Growth law for silicide precipitation at fixed temperature

PROBLEM

A silicon crystal holds a dissolved metal in supersaturation. At fixed temperature the metal diffuses, with diffusivity D, to N equal spherical silicide precipitates per unit volume. These grow from zero initial radius to a final radius r_f. Let W be the amount of metal in the precipitates divided by its final value.

(a) Express the metal balance in terms of W.
(b) Find the diffusion current into one precipitate.
(c) Show that dW/dt = 4πNDr_f W^(1/3)(1 − W).
(d) Integrate this equation.
(e) Find the early and late forms of W(t) and the greatest rate.
(f) Check the quasi-steady premise and state the range of validity.
(g) Evaluate the result for a model of nickel silicide growth in silicon at 500 °C.

PREMISES AND NOTATION

Concentrations are numbers of metal atoms per unit volume. The distance from the centre of a precipitate is ρ, the precipitate radius is r(t), and the concentration of dissolved metal is c(ρ, t).

Premise 1. The temperature is constant. The metal moves as a single species by Fick's law with constant D, without traps or drift. The silicon around a precipitate stays at rest.

Premise 2. At t = 0 the dissolved metal has the uniform concentration c_0, and all precipitates are present with zero radius. They remain equal and spherical, and their number does not change.

Premise 3. The silicide contains metal at a fixed concentration c_p.

Premise 4. Diffusion controls the growth: at the interface the dissolved concentration equals the solubility c_s in equilibrium with the silicide. The model contains no interface or strain energy, so c_s does not depend on r. The concentrations satisfy c_s < c_0 < c_p.

Premise 5. Each precipitate draws on its own share V = 1/N of the crystal. This share is represented by a concentric spherical cell of radius R, whose outer surface no metal crosses:

   V = (4π/3)R³ = 1/N.   (1)

Premise 6. The precipitates stay small compared with their cells, r_f ≪ R.

Premise 7. Diffusion is quasi-steady. At each instant the current into a precipitate is that of the slowest diffusion mode of a cell with r held at its present value, the amplitude of the mode being fixed by the metal then in solution.

Define the excess concentration u = c − c_s, its initial value u_0 = c_0 − c_s, and the difference Δ = c_p − c_s. By Premise 1, u obeys the diffusion equation in r < ρ < R:

   ∂u/∂t = (D/ρ²) ∂/∂ρ (ρ² ∂u/∂ρ).   (2)

Premises 4 and 5 give the boundary conditions

   u = 0 at ρ = r,   ∂u/∂ρ = 0 at ρ = R.   (3)

The current I is the number of atoms reaching one precipitate per unit time, counted positive inward. By Fick's law,

   I = 4πr²D (∂u/∂ρ) at ρ = r.   (4)

SOLUTION

(a) Metal balance

Step 1. Conservation in one cell.

The cell is closed, so the metal in the precipitate and the metal in solution add up to the initial amount:

   (4π/3)r³c_p + ∫ c 4πρ² dρ = c_0 V,

where the integral runs from r to R. Subtract c_s V from both sides, dividing it on the left between the precipitate and the surrounding shell:

   (4π/3)r³Δ + ∫ u 4πρ² dρ = u_0 V.

Introduce the mean dissolved excess per unit cell volume, ū = (1/V) ∫ u 4πρ² dρ, and the volume fraction of silicide, φ = (4π/3)Nr³ = (r/R)³. Division by V gives

   ū = u_0 − φΔ.   (5)

Step 2. The final state.

In equilibrium the dissolved concentration is c_s throughout the shell, so ū = 0. Equation (5) then fixes the final volume fraction and the final radius:

   φ_f = (4π/3)Nr_f³ = u_0/Δ,   r_f = [3φ_f/(4πN)]^(1/3).   (6)

Write ε = r/R, with final value ε_f = φ_f^(1/3). Premise 6 is therefore a condition on the concentrations, (u_0/Δ)^(1/3) ≪ 1, and does not involve N.

Step 3. The precipitated fraction.

The precipitates hold c_p φ atoms per unit volume of crystal, and finally c_p φ_f. Hence W = φ/φ_f. Since φΔ = Wφ_f Δ = Wu_0, equation (5) becomes the second of the relations

   W = (r/r_f)³,   ū = u_0(1 − W).   (7)

Thus W fixes both the size of the precipitates and the excess that remains to drive their growth.

(b) Current into one precipitate

Step 4. Diffusion modes at fixed radius.

For fixed r, separation of variables in (2) and (3) gives a regular Sturm–Liouville problem. Any profile is therefore a sum of modes f(ρ) exp(−Dλ²t), where

   (1/ρ²) d/dρ (ρ² df/dρ) = −λ²f.

Multiplying by ρ²f and integrating by parts with (3) gives λ² ∫ f²ρ² dρ = ∫ (df/dρ)²ρ² dρ. Hence λ² is positive and every mode decays.

The substitution v = ρf turns the mode equation into d²v/dρ² = −λ²v. The solution that vanishes at the interface is

   f = sin[λ(ρ − r)]/ρ,

up to a constant factor. The condition df/dρ = 0 at ρ = R requires

   λR cos[λ(R − r)] = sin[λ(R − r)].

With z = λR this reads tan[(1 − ε)z] = z, or

   (1 − ε)z = arctan z + nπ,   n = 0, 1, 2, …   (8)

The positive root belonging to n is called z_n, and its mode decays at the rate Dz_n²/R².

Step 5. The slowest mode and the others.

For n = 0, equation (8) is ε = 1 − (arctan z)/z. The quotient (arctan z)/z is the mean of 1/(1 + s²) over 0 < s < z, so it falls steadily from 1 to 0 as z increases. There is thus one positive root, and it is small when ε is small. The series of the arctangent gives

   ε = z_0²/3 − z_0⁴/5 + …

To first order z_0² = 3ε. Inserting this value in the quartic term gives z_0² = 3ε + (3/5)(3ε)² + …, that is,

   z_0² = 3ε(1 + 9ε/5 + …).   (9)

For n ≥ 1, equation (8) gives z_n > π. All these modes therefore decay with time constants shorter than

   t_R = R²/(π²D).   (10)

The slowest mode has the time constant R²/(3εD) to leading order. This exceeds t_R by the factor π²/(3ε), which is large by Premise 6. After a few t_R the profile at fixed radius has the shape of the slowest mode.

Step 6. The current.

Multiply (2) by 4πρ² and integrate from r to R at fixed r. The outer boundary contributes nothing by (3), and the inner boundary contributes −I by (4):

   V dū/dt = −I.

In the slowest mode dū/dt = −(Dz_0²/R²)ū. With (1) and (9),

   I = (4π/3)RDz_0² ū = 4πDrū(1 + 9ε/5 + …).   (11)

By Premise 7 this current applies at the present radius of the growing precipitate. By Premise 6 we keep the leading term:

   I = 4πDrū.   (12)

The first omitted term has the relative size 9ε/5, which is at most 9ε_f/5.

(c) The growth law

Step 7. Balance at the moving interface.

When the radius grows by dr, a shell of volume 4πr² dr changes from silicon holding metal at the concentration c_s to silicide holding it at c_p. The extra atoms are those delivered by diffusion in the time dt, so

   4πr²Δ dr/dt = I.   (13)

Insert (12), cancel 4πr, and use ū = u_0(1 − W) and u_0/Δ = φ_f:

   r dr/dt = Dφ_f(1 − W).   (14)

Step 8. Change of variable to W.

Differentiating W = (r/r_f)³ and using (14) gives

   dW/dt = (3r²/r_f³) dr/dt = (3Dφ_f/r_f³) r(1 − W).

By (6), 3φ_f/r_f³ = 4πN. By (7), r = r_f W^(1/3). Therefore

   dW/dt = 4πNDr_f W^(1/3)(1 − W).   (15)

This is the required growth law. The factor W^(1/3) comes from the proportionality of the current (12) to the radius. The factor 1 − W is the fraction of the initial excess still in solution.

Step 9. The rate constant.

All parameters enter (15) through one constant k, with the dimension of inverse time. Equation (6) gives it three equivalent forms:

   k = 4πNDr_f = 3Dφ_f/r_f² = D(48π²N²φ_f)^(1/3).   (16)

At fixed D and φ_f, the final radius varies as N^(−1/3) and k as N^(2/3). Eight times as many precipitates thus reach half the final radius, and they reach any given W in a quarter of the time.

(d) Integration

Step 10. Separation of variables.

Put x = W^(1/3) = r/r_f. Equation (15) becomes 3x² dx/dt = kx(1 − x³). It admits the constant solution x = 0, but that solution violates (14), according to which r² starts to increase at the positive rate 2Dφ_f. For the growing solution we may divide by x:

   3x dx/dt = k(1 − x³).   (17)

With x = 0 at t = 0,

   kt = ∫ 3s ds/(1 − s³), from s = 0 to s = x.   (18)

Step 11. Evaluation of the integral.

Write 3s = 3s² + 3s(1 − s) and use 1 − s³ = (1 − s)(1 + s + s²):

   3s/(1 − s³) = 3s²/(1 − s³) + 3s/(1 + s + s²).

The first term integrates to −ln(1 − x³) = −ln(1 − W). Call the integral of the second term H(x). Its integrand splits as

   3s/(1 + s + s²) = (3/2)(2s + 1)/(1 + s + s²) − (3/2)/[(s + 1/2)² + 3/4].

The first part gives a logarithm and the second an arctangent. At the lower limit the logarithm vanishes and arctan(1/√3) = π/6. Hence

   H(x) = (3/2) ln(1 + x + x²) − √3 [arctan((2x + 1)/√3) − π/6],   (19)

and the solution of (15) is

   kt = −ln(1 − W) + H(W^(1/3)).   (20)

The integrand in (18) is positive for 0 < s < 1, and the integral diverges as x → 1. Equation (20) therefore assigns one value of W to each t ≥ 0, and W rises steadily from 0 towards 1. Systems that satisfy the premises share this one curve when W is expressed as a function of kt.

(e) Limiting forms and greatest rate

Step 12. Early times.

Expand 1/(1 − s³) in (18) as a geometric series and integrate term by term:

   kt = 3x²/2 + 3x⁵/5 + 3x⁸/8 + …
      = (3/2)W^(2/3) (1 + 2W/5 + W²/4 + …).   (21)

For W ≪ 1 the last bracket tends to 1. Solving for W and inserting k = 4πNDr_f gives the initial law

   W ≈ W_e = (2kt/3)^(3/2) = (8πNDr_f t/3)^(3/2).   (22)

By the second form of k in (16), the same law reads

   r² = 2Dφ_f t.   (23)

The exponent 3/2 thus results from a radius that grows as √t and a volume that grows as the cube of the radius.

Multiplying (21) by 2/3 and raising it to the power 3/2 gives W_e = W(1 + 3W/5 + …). All terms in the bracket of (21) are positive, so W < W_e for every t > 0. The initial law overestimates W by the relative amount 3W/5 to first order.

Step 13. Late times.

Equation (20) can be written as 1 − W = exp(H) exp(−kt). The integrand of H is positive, so H rises from H(0) = 0 to

   C = H(1) = (3/2) ln 3 − π/(2√3) = 0.741,

where arctan √3 = π/3 has been used. It follows that

   exp(−kt) ≤ 1 − W ≤ exp(C) exp(−kt),

and that, as W → 1,

   1 − W ≈ exp(C) exp(−kt) = 2.10 exp(−kt).   (24)

By (7) the dissolved excess then decays exponentially, with the time constant

   τ = 1/k = 1/(4πNDr_f).   (25)

This equals the time constant R²/(3ε_f D) of the slowest mode in Step 5 for a precipitate of the final radius. The prefactor exceeds 1 because the precipitates were smaller at earlier times and removed the excess at a lower fractional rate, kW^(1/3).

Step 14. Greatest rate and half time.

The right side of (15) vanishes at W = 0 and at W = 1 and is positive between them. Its derivative with respect to W is

   k[(1/3)W^(−2/3) − (4/3)W^(1/3)] = (k/3)W^(−2/3)(1 − 4W).

The rate is therefore greatest at W = 1/4, where W(t) has its point of inflection:

   (dW/dt)_max = (3/4)(1/4)^(1/3) k = 0.472 k.   (26)

By (20) this point is reached at kt = 0.666. Half of the final amount has precipitated at kt = 1.23.

(f) Check of the quasi-steady premise

Step 15. Times long compared with t_R.

Premise 7 is consistent if the radius changes little during the time t_R in which the higher modes decay. From (17), the fractional growth rate is

   (1/r) dr/dt = k(1 − W)/(3W^(2/3)).

No coefficient in the bracket of (21) exceeds 1, so that bracket is at most 1 + W + W² + … = 1/(1 − W). Hence kt ≤ (3/2)W^(2/3)/(1 − W), and

   (1/r) dr/dt ≤ 1/(2t).

The fractional change of the radius during t_R is thus at most t_R/(2t), which is small for t ≫ t_R.

The fraction precipitated before t_R can be bounded as well. Equations (1), (10) and (16) give kt_R = 3ε_f/π², and Step 12 then gives

   W(t_R) < (2ε_f/π²)^(3/2).   (27)

This is small by Premise 6.

Step 16. Times short compared with t_R.

For t ≪ t_R the diffusion length √(Dt) is much less than R. The outer boundary condition may then be replaced by u → u_0 at large ρ, and the problem with the moving interface can be solved without Premise 7.

Put η = ρ/(2√(Dt)) and seek a solution u(η), with the interface at a constant value η = b, so that r = 2b√(Dt). Equation (2) becomes

   d²u/dη² + (2η + 2/η) du/dη = 0.

One integration shows that du/dη is proportional to exp(−η²)/η². Define Ψ(η) as the integral of exp(−s²)/s² from η to infinity. Integration by parts gives

   Ψ(η) = exp(−η²)/η − √π erfc η,

where erfc is the complementary error function. The profile that vanishes at η = b and tends to u_0 far away is

   u = u_0[1 − Ψ(η)/Ψ(b)].

Equations (4) and (13) require Δ dr/dt = D ∂u/∂ρ at the interface. Here dr/dt = b√(D/t), and the gradient at the interface is u_0 exp(−b²)/[2b²Ψ(b)√(Dt)]. The time cancels from the condition, leaving an equation for b:

   φ_f = 2b²[1 − √π b exp(b²) erfc b].   (28)

For φ_f ≪ 1 the leading solution is b = √(φ_f/2). Inserting it in the bracket gives 2b² = φ_f[1 + √(πφ_f/2) + …], so that

   r² = 4b²Dt = 2Dφ_f t [1 + √(πφ_f/2) + …].   (29)

The leading term is (23). The initial law (22) therefore holds to leading order both for t ≪ t_R and for t_R ≪ t ≪ τ.

Range of validity. Equations (15) and (20) hold under Premises 1 to 7: constant temperature and diffusivity, a fixed number of equal spheres starting from zero radius, a fixed silicide composition, a fixed interface concentration, closed cells and quasi-steady diffusion, to leading order in ε_f = φ_f^(1/3). Equation (22) requires W ≪ 1 in addition, and equation (24) requires 1 − W ≪ 1.

(g) Numerical illustration

Consider a model of nickel silicide precipitates in silicon held at 500 °C. The temperature enters through D and c_s. The following round values are assumed parameters, and the results are those of the model:

   diffusivity of the metal, D = 2 × 10⁻⁶ cm²/s
   initial concentration, c_0 = 10¹⁶ cm⁻³
   solubility, c_s = 10¹³ cm⁻³
   metal concentration in the silicide, c_p = 2.5 × 10²² cm⁻³
   number density of precipitates, N = 10⁸ cm⁻³

Geometry. Equation (1) gives the cell radius R = 0.00134 cm. Equation (6) gives

   φ_f = (c_0 − c_s)/(c_p − c_s) = 4.00 × 10⁻⁷,
   r_f = 9.84 × 10⁻⁶ cm = 98.4 nm.

Each precipitate finally holds c_p φ_f/N = 9.99 × 10⁷ metal atoms.

Rate constant. Equations (16) and (25) give

   k = 4πNDr_f = 0.0247 s⁻¹,   τ = 40.4 s.

Check of the premises. The ratio ε_f = 0.00737 is small, as Premise 6 requires. At the final radius, the numerical root of (8) gives a current 1.3 % above the leading term (12). The relaxation time (10) is t_R = 0.0905 s, and by (27) the fraction precipitated by then is below 5.8 × 10⁻⁵. For times short compared with t_R, the numerical root of (28) gives a value of r² that lies 0.079 % above (23).

Course of the precipitation. The times follow from (20) and the radii from (7):

   W = 0.01:   kt = 0.0699,   t = 2.83 s,   r = 21.2 nm
   W = 0.1:   kt = 0.337,   t = 13.6 s,   r = 45.7 nm
   W = 0.25:   kt = 0.666,   t = 26.9 s,   r = 62.0 nm
   W = 0.5:   kt = 1.23,   t = 49.7 s,   r = 78.1 nm
   W = 0.9:   kt = 3.01,   t = 122 s,   r = 95.0 nm
   W = 0.99:   kt = 5.34,   t = 216 s,   r = 98.1 nm

Limiting forms. The initial law (22) becomes W_e = (t/t_e)^(3/2), with t_e = 3τ/2 = 60.6 s. At the time when W = 0.01 it gives 0.01006, and at the time when W = 0.5 it gives 0.742. Both values lie above W, as Step 12 requires. At the time when W = 0.99, the late form (24) gives 1 − W = 0.01003.

The precipitated fraction W is varied in the figure, which shows the time needed to reach it according to the full result (20) and the two limiting forms, with τ = 40.4 s held fixed. The initial law (22) gives too short a time and joins the full curve as W → 0, while the late form (24) gives too long a time and joins it as W → 1. The full curve is least steep at W = 1/4, where the precipitation is fastest.

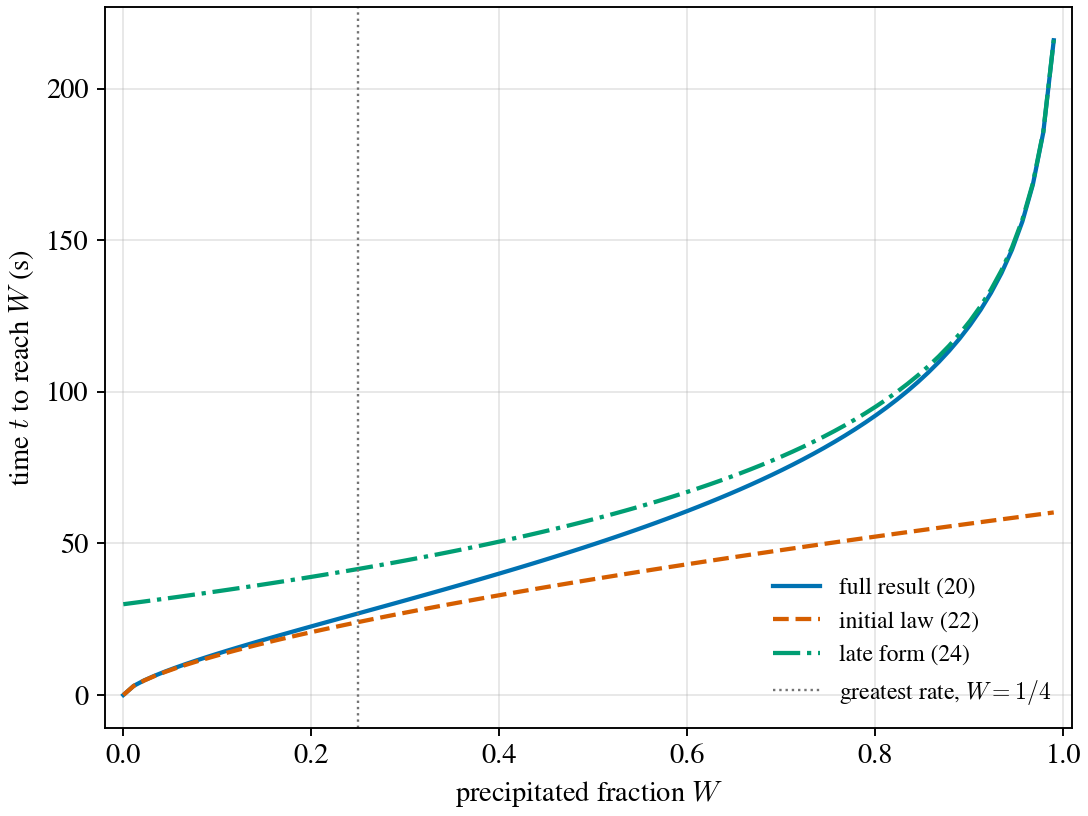

In this model the precipitation is fastest at t = 26.9 s, where dW/dt = 0.0117 s⁻¹. It is half complete at t = 49.7 s, and the radius approaches 98.4 nm while the remaining excess decays with the time constant 40.4 s.